Overhauser's model treats two electrons of the uniform electron gas as a scattering pair in a screened Coulomb potential. Its closed form for the pair distribution of antiparallel spins at zero separation is

g↑↓(0) ≈ 64/(8 + 3rₛ)².

The comments below derive this form, identify the step that the sign ≈ stands for, and set its slope at small rₛ against that of the electron gas itself.

Comment 1. On "on-top": which quantity, in which units

Hartree atomic units are used: ħ, the electron mass and e²/(4πε₀) equal 1, and lengths are in units of the Bohr radius a₀. The gas is non-relativistic, uniform, spin-unpolarised and in its ground state, on a neutralising positive background. Its density is n, with n/2 for each spin. The parameter rₛ is the radius of a sphere that holds one electron on average, so (4π/3)rₛ³n = 1. The Fermi wave number obeys kF³ = 3π²n, and therefore

kF rₛ = β, with β = (9π/4)^(1/3) = 1.919.   (1)

The density of pairs with an up electron at one point and a down electron at distance r from it is written (n/2)² g↑↓(r). Independent electrons have g↑↓ = 1. The on-top pair density is the value at r = 0, namely (n/2)² g↑↓(0).

For parallel spins, antisymmetry makes the wave function vanish at coincidence, so g↑↑(0) = 0. The spin-averaged function g = (g↑↑ + g↑↓)/2 then has g(0) = g↑↓(0)/2. A numerator 64 in g↑↓(0) corresponds to a numerator 32 in g(0).

Comment 2. On "the model": three premises

(P1) The two electrons interact through the potential energy V(r) that one of them has in the field of the other and of a uniform sphere centred on that other. The sphere has charge +1 and radius rₛ. The rest of the gas acts through this sphere and in no other way; in particular it blocks no final states of the scattering.

(P2) The relative motion is a scattering state ψ(𝐫) whose incident plane wave has unit amplitude. The function g↑↓(r) is the average of |ψ|² over the directions of 𝐫. For V = 0 this gives g↑↓ = 1, as comment 1 requires.

(P3) The relative wave number k is taken to zero. This premise holds in comments 6 to 9 and is lifted in comment 10.

No spin factor is missing from (P2). A pair with one up and one down electron is a singlet or a triplet with weight 1/2 each, with the spatial functions [ψ(𝐫) + ψ(−𝐫)]/√2 and [ψ(𝐫) − ψ(−𝐫)]/√2. In the weighted sum of their squared moduli the cross terms cancel. What remains is [|ψ(𝐫)|² + |ψ(−𝐫)|²]/2, which has the same angular average as |ψ|². At contact the triplet gives nothing, and the singlet gives 2|ψ(0)|² with weight 1/2.

Comment 3. On "screened by a neutralising sphere"

For r < rₛ, a sphere of radius r about the central electron encloses the charge −1 + r³/rₛ³. By Gauss's law the second electron feels the outward force

−dV/dr = (1 − r³/rₛ³)/r².

For r ≥ rₛ the enclosed charge is zero, so the force vanishes, and V is set to zero there. Integrating the force from r to rₛ gives

V(r) = 1/r − 3/(2rₛ) + r²/(2rₛ³) for r ≤ rₛ.

With the scaled distance x = r/rₛ this is the bare repulsion times a screening factor:

V = w(x)/r, with w(x) = 1 − 3x/2 + x³/2 = (1 − x)²(2 + x)/2.   (2)

The derivative w′ = −(3/2)(1 − x²) is negative inside the sphere, so w falls from 1 at the centre to 0 at the edge. The bounds in comments 7 and 9 rest on this property, 0 ≤ w ≤ 1.

Comment 4. On "s-wave relative motion"

With 𝐫 = 𝐫₁ − 𝐫₂, the kinetic energy −(∇₁² + ∇₂²)/2 separates into a centre-of-mass term and the relative term −∇². The latter carries no factor 1/2 because the reduced mass is 1/2. Two plane waves with wave vectors 𝐤₁ and 𝐤₂ have the relative wave vector 𝐤 = (𝐤₁ − 𝐤₂)/2 and the relative energy k². Hence

−∇²ψ + Vψ = k²ψ.   (3)

Expand ψ in partial waves of angular momentum ℓ. For ℓ ≥ 1 the centrifugal term ℓ(ℓ + 1)/r² dominates the 1/r of the potential near the origin, and the regular solution starts as r^ℓ. These waves vanish at contact, so ψ(0) is the value R(0) of the s wave R(r). Keeping the s wave alone is thus no further approximation for the on-top value.

Put R = u/r. Since the Laplacian of R is u″/r for r > 0, equation (3) becomes

u″ = (V − k²)u, with u(0) = 0.   (4)

The condition at the origin is needed because a term u(0)/r in R would produce a delta function in ∇²R that nothing in (3) balances.

Comment 5. On "satisfying the cusp"

Write R = R(0)(1 + br + …), so that u = R(0)(r + br² + …). As r → 0, the left side of (4) tends to 2bR(0). The right side tends to R(0), because the 1/r in V meets the leading r of u, while the other terms of V − k² contribute at order r or higher. Thus b = 1/2.

The angular average of |ψ|² is a sum over partial waves without cross terms, by the orthogonality of the spherical harmonics. The waves with ℓ ≥ 1 enter it at order r² or higher. Therefore g↑↓(r) = |R(0)|²(1 + r + …), and

R′(0) = R(0)/2, g↑↓′(0) = g↑↓(0).   (5)

These are the cusp conditions for the wave function and for the pair distribution. They contain neither k nor rₛ, so they survive an average over k. They also leave R(0) open: equation (4) is linear and homogeneous, and any multiple of a solution has the same cusp. The on-top value has to come from the normalisation far from the origin.

Comment 6. On the normalisation: a slope is matched

Separate the unknown amplitude by writing u(r) = R(0) rₛ φ(x), with φ(0) = 0 and φ′(0) = 1. Primes on φ denote derivatives with respect to x. With κ = k rₛ, equations (2) and (4) give

φ″ = [rₛ w(x)/x − κ²] φ for 0 < x ≤ 1.   (6)

The range of the potential is now fixed, and rₛ appears as its strength.

The s wave of a unit plane wave is sin(kr)/(kr). Scattering leaves its incoming part unchanged and multiplies its outgoing part by e^(2iδ), where δ is the phase shift. Outside the sphere, then,

u = e^(iδ) sin(kr + δ)/k, and so |u′|² + k²|u|² = 1.

The second relation is free of δ. Both u and u′ are continuous at r = rₛ, where the inner solution has u = R(0) rₛ φ(1) and u′ = R(0) φ′(1). It follows that

|R(0)|² [φ′(1)² + κ²φ(1)²] = 1.

The solution of (6) with fixed initial values depends continuously on κ², so the limit (P3) can be taken in this relation:

g↑↓(0) = 1/D², with D = φ′(1) at κ = 0.   (7)

At κ = 0 the function φ continues outside the sphere as a straight line of slope D. The wave function R = φ/(Dx) therefore tends to 1 at large distance, which is the condition that (P2) imposes. Its value at the edge of the sphere is not prescribed.

Comment 7. On "solving": a series that converges at every density

Set κ = 0 and define f = φ/x, which is R(r)/R(0). Equation (6) reads φ″ = rₛ w f. Integrating once from the origin gives φ′, and integrating again gives φ. The results for f and D are

f(x) = 1 + rₛ ∫₀ˣ (1 − t/x) w(t) f(t) dt,
D = 1 + rₛ ∫₀¹ w(t) f(t) dt.   (8)

Insert the series f = Σ rₛʲ fⱼ(x) and D = Σ dⱼ rₛʲ, with j running from 0, f₀ = 1 and d₀ = 1. Comparing powers of rₛ gives

fⱼ₊₁(x) = ∫₀ˣ (1 − t/x) w(t) fⱼ(t) dt,
dⱼ₊₁ = ∫₀¹ w(t) fⱼ(t) dt.   (9)

Each fⱼ is a polynomial, so each dⱼ is a finite combination of the moments of w:

Mⱼ = ∫₀¹ xʲ w(x) dx
= 1/(j + 1) − 3/[2(j + 2)] + 1/[2(j + 4)]
= 3/[(j + 1)(j + 2)(j + 4)].   (10)

The integrands in (9) are positive inside the range of integration, so every fⱼ is positive for 0 < x ≤ 1, and every dⱼ is positive. For a bound from above, use w ≤ 1 and

∫₀ˣ (1 − t/x) tʲ dt = xʲ⁺¹/[(j + 1)(j + 2)].

Induction from f₀ = 1 then gives fⱼ ≤ xʲ/[j!(j + 1)!], and hence

0 < dⱼ₊₁ ≤ Mⱼ/[j!(j + 1)!].   (11)

The factorials make both series converge for every rₛ, the first uniformly in x. This justifies the integration term by term, and (7) with (9) is the full solution of the model under (P1) to (P3).

Comment 8. On 64/(8 + 3rₛ)²: where the approximation enters

The closed form needs one more step: replace f by f₀ = 1 under the integrals in (8). This ends both series after the first order. From (9) and (10),

f₁(x) = x/2 − x²/4 + x⁴/40, d₁ = M₀ = 3/8.

Then D becomes 1 + 3rₛ/8, and (7) gives Overhauser's form, denoted from here on by G:

G = 1/(1 + 3rₛ/8)² = 64/(8 + 3rₛ)².   (12)

The quantity cut off at first order is D, the reciprocal of the amplitude at contact. Neither the amplitude nor its square is expanded, and so G is positive at every rₛ.

The wave function that belongs to (12) is (1 + rₛf₁)/(1 + 3rₛ/8). In terms of r, for r ≤ rₛ, it is

R⁽¹⁾(r) = [1 + r/2 − r²/(4rₛ) + r⁴/(40rₛ³)]/(1 + 3rₛ/8).   (13)

Its term linear in r has the coefficient 1/2 relative to the constant term, so it obeys the cusp condition (5). It is nevertheless not a solution of (6) at κ = 0. Inserting φ = x(1 + rₛf₁) leaves the remainder

φ″ − rₛ w φ/x = −rₛ² w f₁.

The cusp cannot reveal this remainder. By the bound on fⱼ, all terms with j ≥ 2 are of order x² or higher at the origin. Every truncation from the first order on has the same cusp, while each has a different on-top value.

Comment 9. On what the truncation leaves out

The first omitted coefficient follows from f₁ and the moments:

d₂ = M₁/2 − M₂/4 + M₄/40 = 0.03990.

All omitted coefficients are positive, so D > 1 + 3rₛ/8 for rₛ > 0. The closed form therefore lies above the full solution.

A bound on the other side comes from the shape of φ. At κ = 0, equation (6) has φ″ > 0 inside the sphere, so φ′ increases. Since φ(x) is the integral of φ′ from 0 to x, it follows that φ(x) < xφ′(x). Putting this into (6) gives φ″/φ′ < rₛw. Integration from 0 to 1 yields ln D < rₛM₀ = 3rₛ/8. Together, for rₛ > 0,

exp(−3rₛ/4) < 1/D² < 64/(8 + 3rₛ)².   (14)

At small rₛ the expansions of the full solution and of the closed form are

1/D² = 1 − (3/4)rₛ + (27/64 − 2d₂)rₛ² + …,
G = 1 − (3/4)rₛ + (27/64)rₛ² + ….   (15)

They share the slope −3/4 and first differ by 2d₂rₛ². At large rₛ their ratio obeys

G/(1/D²) > [1 + d₂rₛ²/(1 + 3rₛ/8)]²,

and the right side grows without limit. The decay of G as 1/rₛ² at low density is thus a property of the truncation. The full solution falls faster than any power of 1/rₛ, since D contains every power of rₛ with a positive coefficient.

The on-top value g↑↓(0) under (P1) to (P3) is plotted against rₛ on a logarithmic scale, with the full solution, represented by the series for D through order 8, lying between the two bounds of (14). All curves leave 1 with the slope −3/4, but G lies ever further above the full solution as rₛ grows, and keeping d₂ as well closes only part of the gap. At the marked rₛ = 5.62, the value taken for caesium in comment 12, G is 2.37 times the full solution.

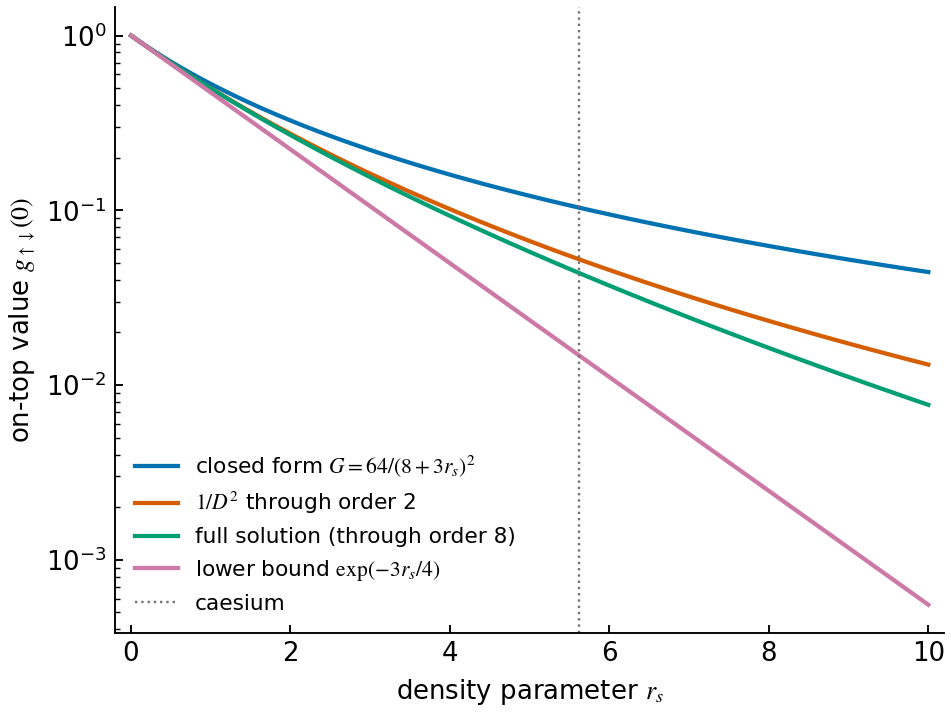

Comment 10. On the slope: what zero relative momentum contributes

Define λ by g↑↓(0) = 1 − λrₛ + …, so that (15) has λ = 3/4. For two electrons of the Fermi sea, k ranges from 0 to kF. By (1), κ then ranges from 0 to β at every density. Premise (P3) is therefore not a consequence of small rₛ, and its effect on λ can be calculated.

Keep (P1) and (P2), and write (3) as an integral equation with the outgoing Green function. At the origin it reads

ψ(0) = 1 − ∫ [e^(ikr)/(4πr)] V(r) ψ(𝐫) d³r.

To first order in rₛ, the ψ under the integral is the incident plane wave, whose angular average is sin(kr)/(kr). With (2),

ψ(0) = 1 − rₛ ∫₀¹ w(x) e^(iκx) [sin(κx)/(κx)] dx.

The first-order change of |ψ(0)|² is twice the real part of this correction. Since 2 sin(κx) cos(κx) = sin(2κx),

λ(κ) = 2 ∫₀¹ w(x) [sin(2κx)/(2κx)] dx.   (16)

At κ = 0 this returns 2M₀ = 3/4. For κ > 0 the bracket is less than 1, and λ(κ) < 3/4.

Now let 𝐤₁ and 𝐤₂ be spread uniformly over the Fermi sphere, and put t = k/kF. The number of pairs with a given 𝐤₁ − 𝐤₂ = 2𝐤 is proportional to the overlap volume of two Fermi spheres whose centres are 2k apart. This overlap consists of two caps, and in units of kF³ it is

2π ∫ₜ¹ (1 − ζ²) dζ = (4π/3) w(t),

with the same polynomial w as in (2). The directions of 𝐤 supply a factor t². As M₂ = 1/24, the normalised distribution of t is 24t²w(t) on 0 ≤ t ≤ 1. Averaging (16) over it, and integrating the sine series term by term, gives

λ(av) = 48 Σ (−1)ʲ (2β)²ʲ M₂ⱼ M₂ⱼ₊₂/(2j + 1)! = 0.6940,   (17)

where j runs from 0 to infinity.

Comment 11. On the high-density slope of the electron gas itself

Drop (P1) to (P3), and treat the bare Coulomb interaction as a perturbation of the filled Fermi sea in a volume Ω. With lengths measured in 1/kF, the interaction carries the factor 1/kF = rₛ/β relative to the kinetic energy. First order in the interaction therefore gives the term linear in rₛ.

The on-top pair density is the expectation value of the product of the up and down density operators, averaged over Ω. This operator connects the Fermi sea to states in which an up electron has moved from 𝐤₁ to 𝐤₁ + 𝐪 and a down electron from 𝐤₂ to 𝐤₂ − 𝐪. Both initial wave vectors lie inside the Fermi sphere and both final ones outside. The matrix element is 1/Ω².

The interaction connects the Fermi sea to the same state with the element 4π/(Ωq²). There is no exchange term, because the spins differ. The excitation energy is Δ = q² + 𝐪·(𝐤₁ − 𝐤₂), so the first-order amplitude of the state is −4π/(Ωq²Δ). It enters the expectation value twice, through the bra and through the ket. The change of g↑↓(0) is thus

δg = −[2/(n/2)²] Ω⁻³ Σ 4π/(q²Δ),

summed over the allowed 𝐤₁, 𝐤₂ and 𝐪.

Replace each sum by Ω/(2π)³ times an integral, use n/2 = (4π/3)kF³/(2π)³, and measure all wave vectors in units of kF. Integration over the directions of 𝐪 then gives

δg = −[9/(4π³kF)] ∫₀^∞ dq ∫∫ d³k₁ d³k₂/Δ.   (18)

Put z = q/2. Let ξ be z plus the component of 𝐤₁ along 𝐪, and let η be z minus the component of 𝐤₂ along 𝐪. Then Δ = q(ξ + η). At fixed ξ, the allowed 𝐤₁ fill a disc or a ring across 𝐪. Its area is πB(ξ) for ξ > 0 and zero otherwise, where

B(ξ) = [1 − (ξ − z)²]₊ − [1 − (ξ + z)²]₊

and [ ]₊ replaces a negative value by zero. The first term keeps the initial state inside the Fermi sphere, and the second removes the transitions whose final state is occupied. The same holds for 𝐤₂ and η. Using (1) and dq/q = dz/z, equation (18) becomes δg = −λ(gas) rₛ, with

λ(gas) = 9J/(4πβ), J = ∫₀^∞ K(z) dz/z,
K(z) = ∫₀^∞ ∫₀^∞ B(ξ)B(η) dξ dη/(ξ + η).   (19)

For z < 1, B equals 4zξ up to ξ = 1 − z, and 1 − (ξ − z)² from there to ξ = 1 + z. Each piece of K is the integral of a polynomial divided by ξ + η, which polynomial division reduces to powers and logarithms. With L(z) = ln[(1 + z)/(1 − z)], the pieces add up to

K(z) = (4/15)(29 − 40 ln 2)z² − (4/5)z⁴ + (16/15) ln(1 − z²) + (2z − 4z³/3 + 2z⁵/5) L(z).   (20)

For z > 1, no final state is occupied, and B = 1 − (ξ − z)² for |ξ − z| < 1. Put ξ + η = 2(z + τ) and integrate over ξ at fixed τ. This gives the weight

C(τ) = (16/15)(1 − 5τ² + 5τ³ − τ⁵) for 0 ≤ τ ≤ 1,

and the same weight for −τ. Hence

K(z) = ∫₀¹ C(τ) [1/(z + τ) + 1/(z − τ)] dτ.   (21)

By (20), K vanishes as z² at small z, and by (21) it falls as 1/z at large z. So J converges at both ends without any screening. Dividing the bracket in (21) by z and integrating over z > 1 gives L(τ)/τ.

The remaining integrals, all from 0 to 1, follow from the power series of the logarithms:

∫ L dz/z = π²/4,
∫ L dz = 2 ln 2,
∫ zL dz = 1,
∫ z²L dz = (1 + 2 ln 2)/3,
∫ z⁴L dz = 3/10 + (2/5) ln 2,
∫ ln(1 − z²) dz/z = −π²/12.

The ranges z < 1 and z > 1 then contribute to J, in that order,

J₁ = −4π²/45 + (16/225)(47 − 29 ln 2),
J₂ = 4π²/15 − (8/225)(109 − 88 ln 2).

Their sum is J = (8/45)(π² + 6 ln 2 − 3), and (19) gives

λ(gas) = 2(π² + 6 ln 2 − 3)/(5πβ) = 0.7317.   (22)

The linear term −(3/4)rₛ of Overhauser's form is thus to be compared with −0.7317 rₛ for the electron gas. Its magnitude is larger by 2.5 percent. The momentum average (17) is smaller than λ(gas) by 5.1 percent. Lifting (P3) therefore reverses the sign of the discrepancy and enlarges it: the closeness of 3/4 to λ(gas) depends on that premise as well as on the screening sphere.

Comment 12. Numerical illustration: caesium

Take rₛ = 5.62 as the given density parameter for caesium, and represent its conduction electrons by the uniform gas of comment 1. The numbers below are those of the model under (P1) to (P3). The sphere has the radius rₛa₀ = 2.97 Å, and the density is n = 9.08 nm⁻³.

The closed form (12) gives

g↑↓(0) ≈ G = 0.104, g(0) ≈ G/2 = 0.0518.

Carrying the recursion (9) further gives the following partial sums of D and on-top values.

Through order 1: D = 3.1075, 1/D² = 0.104
Through order 2: D = 4.3676, 1/D² = 0.0524
Through order 3: D = 4.7179, 1/D² = 0.0449
Through order 4: D = 4.7739, 1/D² = 0.0439
Through order 8: D = 4.7802, 1/D² = 0.0438

By (11), the terms beyond order 8 add less than 1.2 × 10⁻⁶ to D. The full solution of the model is therefore

g↑↓(0) = 0.0438, g(0) = 0.0219.

This g↑↓(0) lies between the bounds 0.0148 and 0.104 of (14). The on-top pair density (n/2)² g↑↓(0) is 0.901 nm⁻⁶. By the cusp condition (5), g↑↓ rises from contact with the slope g↑↓(0)/a₀ = 0.0827 Å⁻¹.

At this density the linear expressions are 1 − 3rₛ/4 = −3.21 and 1 − λ(gas)rₛ = −3.11. Both are negative, so neither can represent a pair distribution here. The closed form and the full solution are both positive, and they share the cusp condition and the slope −3/4 at small rₛ, yet at rₛ = 5.62 the closed form exceeds the full solution by a factor of 2.37.